# Which missing energy is kinetic?

A simulated electron gas in a periodic cube of edge $L$ samples density waves only at wavevectors spaced by $2\pi/L$, and never at $q=0$. The energy it misses is an integral over all wavevectors minus a sum over the sampled ones. Here are the potential and kinetic parts of that missing energy, in hartree per cell of $N$ electrons, with the names removed:

| | $N=54$ | $N=8000$ |
|---|---:|---:|
| A | 0.107 | 0.144 |
| B | 0.152 | 0.153 |

**Task.** Assign A and B to the two curves, using only their shapes near $q=0$.

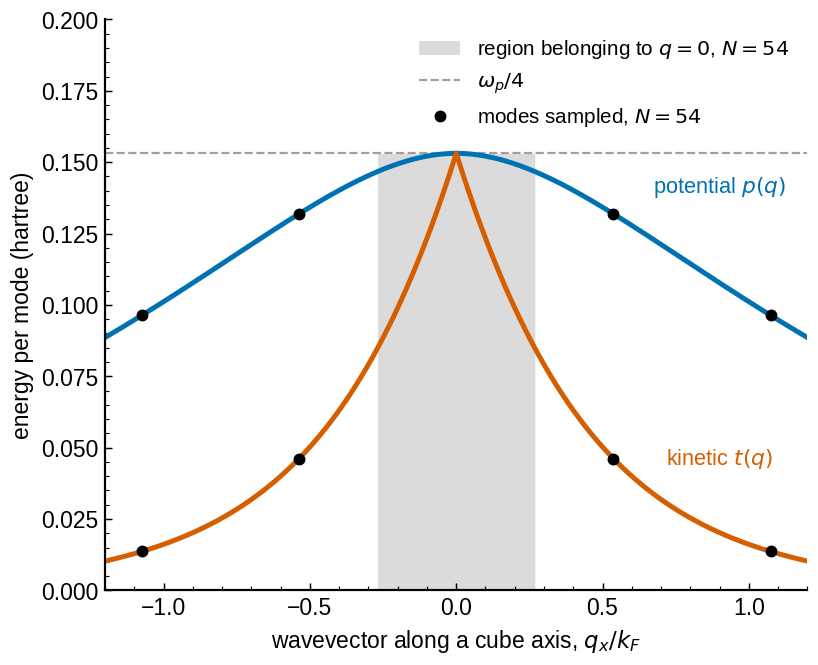

The curves are for the infinite gas in the random-phase approximation, with one electron per sphere of radius 2 bohr. The finite cell is assumed to have the same energy per mode at its sampled wavevectors. The kinetic part excludes the error that non-interacting electrons would already have in the cell.

## Line of reasoning

**The centre.** Both curves meet the dashed line at $q=0$, so A and B share the same limit for a large cell. Only the way they approach it can tell them apart.

**The edge of the grey band.** The missing region is a cube in three dimensions, and the band is its width along one axis. Call its half-width $a$. Averaged over the cube, $q_x^2+q_y^2+q_z^2$ is $3\times a^2/3=a^2$, and the average distance from the centre is $0.96a$. The height of each curve at the band's edge is therefore close to its average over the whole missing cube.

Blue has dropped there by about 0.006 hartree. Now read the orange curve at the same edge: its drop is roughly ten times larger. A, with the larger shortfall at $N=54$, should be kinetic, and B potential.

**The other cubes.** The edge heights are not yet the table entries. Each black point also stands for a cube, and its value differs from the average over that cube. Together, these differences return most of blue's small loss, but only about a third of orange's. For a smooth, rounded top, this compensation becomes nearly complete as the cell grows. A pointed top leaves a remainder.

**The test.** Near its tip, orange falls in proportion to $|q|$. Since the wavevector spacing is $2\pi/L$, the remainder should shrink as $1/L$. At fixed density, going from 54 to 8000 electrons lengthens the cube by

$$\left(\frac{8000}{54}\right)^{1/3}\approx5.3 .$$

A's shortfall from the dashed line, 0.046 hartree at $N=54$, should become $0.046/5.3\approx0.009$ hartree. Subtract that from the height of the dashed line, and you recover A's second entry.

**Answer:** A is kinetic, B is potential. Replacing "integral minus sum" by the value at $q=0$ means filling the grey block to its top. That already serves the rounded curve well at 54 electrons, while the pointed one still needs a correction in $1/L$.